# The acid–quencher front between a shrink layer and a resist wall: limits and scaling

**Lecturer:** Put the shrink layer at $x<0$, with uniform acid concentration $h_0$, and the wall at $x>0$, with uniform quencher concentration $q_0$. One acid neutralises one quencher, instantly and irreversibly, and the product is inert. The acid has diffusivity $D_a$ and the quencher $D_b$, each the same in both materials. Both concentrations are continuous across the material boundary, and both regions are semi-infinite. Positive $x_f$ means that the neutralisation front has entered the wall.

**Student:** Why should I expect $\sqrt t$ before solving anything?

**Lecturer:** The premises contain no length and no time. Multiplying both concentrations by a common factor leaves the equations unchanged, so they enter through their ratio. With

$$y=\frac{x_f}{2\sqrt{D_at}},\qquad \rho=\frac{q_0}{h_0},\qquad s=\sqrt{\frac{D_b}{D_a}},$$

dimensional analysis gives $y=y(\rho,s)$, a constant in time. Hence $x_f=2a\sqrt t$ with $a=y\sqrt{D_a}$.

## The front equation

**Student:** What fixes $a$?

**Lecturer:** Both concentrations vanish at the front. The diffusion solutions that meet this condition and the initial values are

$$h=h_0\left[1-\frac{1+\operatorname{erf}\!\big(x/2\sqrt{D_at}\big)}{1+\operatorname{erf}(a/\sqrt{D_a})}\right]\ (x<x_f),\qquad q=q_0\left[1-\frac{\operatorname{erfc}\!\big(x/2\sqrt{D_bt}\big)}{\operatorname{erfc}(a/\sqrt{D_b})}\right]\ (x>x_f).$$

Equal numbers arrive from the two sides, so $-D_a\,\partial_xh=D_b\,\partial_xq$ at $x_f$. The motion of the front adds no term, because $h=q=0$ there. Differentiating and cancelling $1/\sqrt{\pi t}$ gives

$$h_0\sqrt{D_a}\,\frac{e^{-a^2/D_a}}{1+\operatorname{erf}(a/\sqrt{D_a})}=q_0\sqrt{D_b}\,\frac{e^{-a^2/D_b}}{\operatorname{erfc}(a/\sqrt{D_b})}.$$

Define $E(z)=e^{-z^2}/\operatorname{erfc}z$ and $r=\rho s$. Since $1+\operatorname{erf}y=\operatorname{erfc}(-y)$, the equation becomes

$$E(-y)=r\,E(y/s).$$

**Student:** Could it have two roots?

**Lecturer:** No. For $z>0$,

$$\int_z^\infty e^{-u^2}du<\int_z^\infty\frac uz\,e^{-u^2}du=\frac{e^{-z^2}}{2z},$$

so $E(z)>\sqrt\pi\,z$. This also holds for $z\le0$, where $E>0$. Therefore $(\ln E)'=2E/\sqrt\pi-2z>0$, and $E$ rises from 0 to infinity. The left side of the front equation falls with $y$ and the right side rises, so they cross once.

At $y=0$ the sides are 1 and $r$. The front enters the wall for $r<1$, retreats into the shrink layer for $r>1$, and is stationary if and only if $h_0\sqrt{D_a}=q_0\sqrt{D_b}$.

**Student:** So a wall with more quencher than the layer has acid can still lose ground?

**Lecturer:** Yes, when its quencher is slow enough. The reversal lies at $D_b^*=D_a/\rho^2$.

There is also a mirror rule. Exchanging the reactants and reversing $x$ gives

$$y(\rho,s)=-s\,y(1/\rho,1/s).$$

The slow-quencher and dilute-quencher limits below therefore each supply a second one.

## Near balance

**Student:** How fast does the front move when the balance is slightly off?

**Lecturer:** Let $\Lambda=\ln(1/r)$. The expansion

$$\ln E(z)=\frac{2z}{\sqrt\pi}-\left(1-\frac2\pi\right)z^2+O(z^3)$$

turns $\Lambda=\ln E(y/s)-\ln E(-y)$ into

$$\Lambda=\frac{2}{\sqrt\pi}\,\frac{1+s}{s}\,y-\left(1-\frac2\pi\right)\frac{1-s^2}{s^2}\,y^2+O(y^3).$$

Inversion at fixed $s$ gives

$$y=\frac{\sqrt\pi}{2}\,\frac{s}{1+s}\,\Lambda\left[1+\frac{\pi-2}{4}\,\frac{1-s}{1+s}\,\Lambda\right]+O(\Lambda^3).$$

I define a crossover as the point where the first correction, extrapolated, equals the leading term. Here it is $|\Lambda|=4(1+s)/[(\pi-2)|1-s|]$.

**Student:** That diverges at $s=1$. Does the linear law then hold for every $\Lambda$?

**Lecturer:** No, the cubic term takes over. At $s=1$ the exponentials cancel, and $\operatorname{erf}y=(1-\rho)/(1+\rho)=\tanh(\Lambda/2)$. Expanding both sides gives

$$y=\frac{\sqrt\pi}{4}\Lambda\left[1-\frac{4-\pi}{48}\Lambda^2+O(\Lambda^4)\right],$$

with its crossover at $|\Lambda|=\sqrt{48/(4-\pi)}$.

## Slow quencher and fast quencher

**Student:** If $D_b\to0$, no quencher reaches the front. Does the front stop?

**Lecturer:** It advances by consuming quencher where it sits. For large positive $z$,

$$E(z)=\sqrt\pi\,z\left[1+\frac{1}{2z^2}+O(z^{-4})\right].$$

With $\rho$ fixed and $s\to0$, the factor $s$ in $r$ cancels the $1/s$ in $E(y/s)$. The leading root $y_0(\rho)$ obeys

$$\sqrt\pi\,y_0\,e^{y_0^2}(1+\operatorname{erf}y_0)=\frac1\rho.$$

This is a count of molecules. The acid delivered per area, $2h_0\sqrt{D_at/\pi}\,E(-y_0)$, equals the quencher swept up, $q_0x_f$.

For the correction, call the left side $G(y_0)$. Its derivative is $G'=G/y_0+2y_0G+2y_0$, and the equation to next order is $G(y)[1+s^2/(2y^2)]=1/\rho$. Linearising about $y_0$ gives

$$y=y_0-\frac{s^2}{2y_0\left[1+2(1+\rho)y_0^2\right]}+O(s^4).$$

The series for $E$ has its crossover at $y_0/s=1/\sqrt2$, which means $D_b=2D_ay_0^2$.

**Student:** And how does $y_0$ depend on the quencher loading?

**Lecturer:** For $\rho\gg1$, $y_0$ is small and $G=\sqrt\pi\,y_0+2y_0^2+\dots$, so

$$y_0=\frac{1}{\sqrt\pi\,\rho}\left[1-\frac{2}{\pi\rho}+O(\rho^{-2})\right].$$

This power law has its crossover at $\rho=2/\pi$. In the same heavily loaded limit the slow-quencher crossover becomes $D_b=(2/\pi)D_b^*$. Quencher mobility thus becomes important at a fixed fraction of the diffusivity that reverses the front.

**Student:** What if the quencher is the fast species?

**Lecturer:** Use the mirror rule. With $Z=y_0(1/\rho)$ and $s\to\infty$ at fixed $\rho$,

$$x_f=-2\sqrt{D_bt}\left\{Z-\frac{1}{2s^2Z\left[1+2(1+1/\rho)Z^2\right]}+O(s^{-4})\right\}.$$

The front retreats on the quencher's diffusion length, and the crossover lies at $s^2=1/(2Z^2)$.

## Dilute quencher and heavy loading

**Student:** With almost no quencher, does the front run away as $1/\rho$?

**Lecturer:** No, $y$ grows as $\sqrt{\ln(1/\rho)}$. For $\rho\to0$ at fixed $s$, $y$ is large and $1+\operatorname{erf}y\to2$, so the leading root $Y$ obeys $2\sqrt\pi\,Ye^{Y^2}=1/\rho$. Its logarithm is $Y^2+\ln(2\sqrt\pi\,Y)=\ln(1/\rho)$, where $Y^2$ dominates the left side for large $Y$, so $Y\sim\sqrt{\ln(1/\rho)}$. Squaring the equation for $Y$ brings it to the form solved by the Lambert function $W$:

$$Y=\sqrt{\tfrac12W\!\left(\frac{1}{2\pi\rho^2}\right)},\qquad y\simeq Y-\frac{s^2}{2Y(1+2Y^2)}.$$

The correction comes from the $1/(2z^2)$ term in $E$. The error in replacing $1+\operatorname{erf}y$ by 2 is exponentially small in $y^2$, by the bound used for uniqueness. The series crossover is $s^2=2Y^2$.

For $\rho\to\infty$ at fixed $s$, the mirror rule gives

$$y\simeq-s\left[Y_m-\frac{1}{2s^2Y_m(1+2Y_m^2)}\right],\qquad Y_m=\sqrt{\tfrac12W\!\left(\frac{\rho^2}{2\pi}\right)},$$

with crossover $s^2=1/(2Y_m^2)$.

## Numbers for a model shrink layer

**Student:** Which regime would a quencher-rich wall be in?

**Lecturer:** Take a model with a bake of 60 s and these assumed parameters: $h_0$ = 0.04 nm⁻³, $q_0$ = 0.1 nm⁻³ and $D_a$ = 16 nm²/s. Then $\rho$ = 2.50, and the acid length $2\sqrt{D_at}$ is 62.0 nm. Let the assumed $D_b$ take three values. The last two columns use the two-term formulas.

| $D_b$ (nm²/s) | $r$ | $x_f$, front equation (nm) | $x_f$, near balance (nm) | $x_f$, slow quencher (nm) |
|---|---|---|---|---|
| 0.04 | 0.125 | 10.9 | 8.36 | 10.9 |
| 1 | 0.625 | 5.60 | 5.58 | 2.59 |
| 4 | 1.25 | −4.00 | −4.00 | −23.4 |

The slow-quencher formula is the closer one in the first row, and the near-balance formula in the other two. The slow-quencher crossover is at $D_b$ = 1.05 nm²/s and the reversal at 2.56 nm²/s. The third wall has the same loading as the first two, yet its front retreats.

The front's advance shrinks as the quencher becomes more mobile and turns into a retreat at $D_b^*$; the slow-quencher formula follows the front equation at small $D_b$ but has clearly left it by its crossover, while the near-balance formula follows it through the reversal. The curves show $x_f$ against $D_b$ from the front equation and the two two-term formulas, with the bake time held at 60 s, $h_0$ at 0.04 nm⁻³, $q_0$ at 0.1 nm⁻³ and $D_a$ at 16 nm²/s.

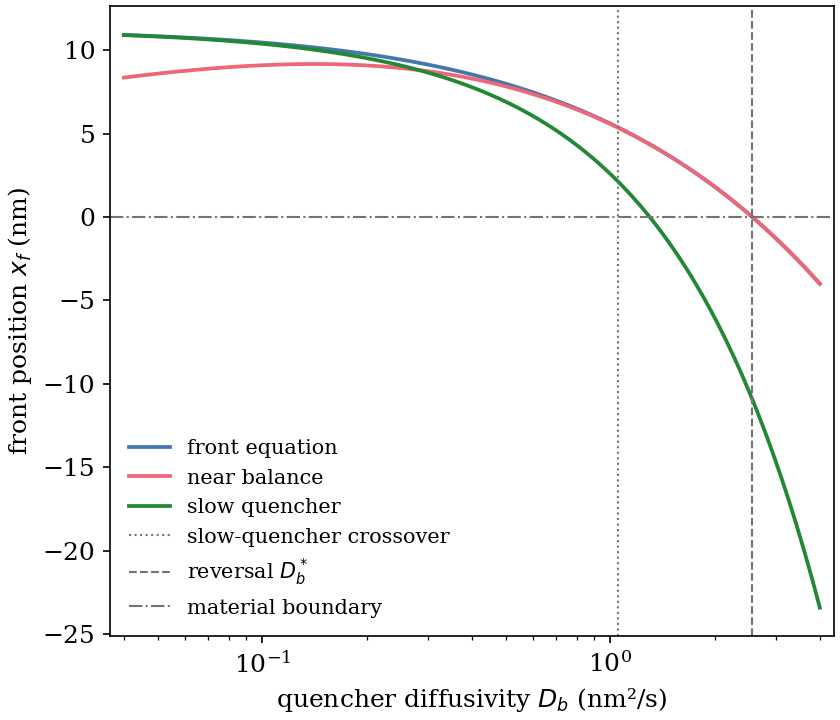

**Student:** Show me the dilute limit in numbers too.

**Lecturer:** Keep the middle row's diffusivities and lower the loading to an assumed $\rho$ = 0.001. The leading Lambert law gives $x_f$ = 137 nm, and the front equation gives 136 nm.

## Two scales that the premises removed

**Student:** A real layer has a back face, and a real reaction takes time. Where do those enter?

**Lecturer:** A layer thickness $L$ adds the group $L^2/(4D_at)$. At depth $L$ the semi-infinite solution has lost the fraction

$$\frac{\operatorname{erfc}\!\big(L/2\sqrt{D_at}\big)}{1+\operatorname{erf}y}$$

of its acid. The acid length $2\sqrt{D_at}$ reaches $L$ at the time $t_L=L^2/(4D_a)$. For an assumed $L$ of 150 nm, $t_L$ is 352 s. In the middle row the lost fraction at the end of the bake is 5.6 × 10⁻⁴. 

A finite rate constant $k$ adds the group $kh_0t$. Let the reaction zone have width $w$, with both profiles linear on that scale, and let $J=h_0\sqrt{D_a/(\pi t)}\,E(-y)$ be the flux into it. The quencher concentration there scales as $Jw/D_b$. Balancing acid diffusion, $D_ah/w^2$, against reaction, $khq$, gives

$$w\sim\left(\frac{D_aD_b}{kJ}\right)^{1/3}\propto t^{1/6}.$$

**Student:** The zone widens. Doesn't that spoil the sharp front at late times?

**Lecturer:** The diffusion lengths grow as $t^{1/2}$, so the relative width falls as $t^{-1/3}$. For $s<1$ the quencher length is the shorter one. Setting $w=2\sqrt{D_bt}$, with the unknown numerical factor in $w$ taken as 1, gives the time

$$t_k\sim\frac{\sqrt\pi}{8\,s\,k\,h_0\,E(-y)}.$$

For the middle row and an assumed $k$ of 200 nm³/s, $t_k$ is about 0.12 s, and $w$ at the end of the bake is about 2.0 nm. The bake time lies between $t_k$ and $t_L$: at the end of the bake the estimated reaction zone is narrower than the quencher length, and the acid length is shorter than the layer thickness.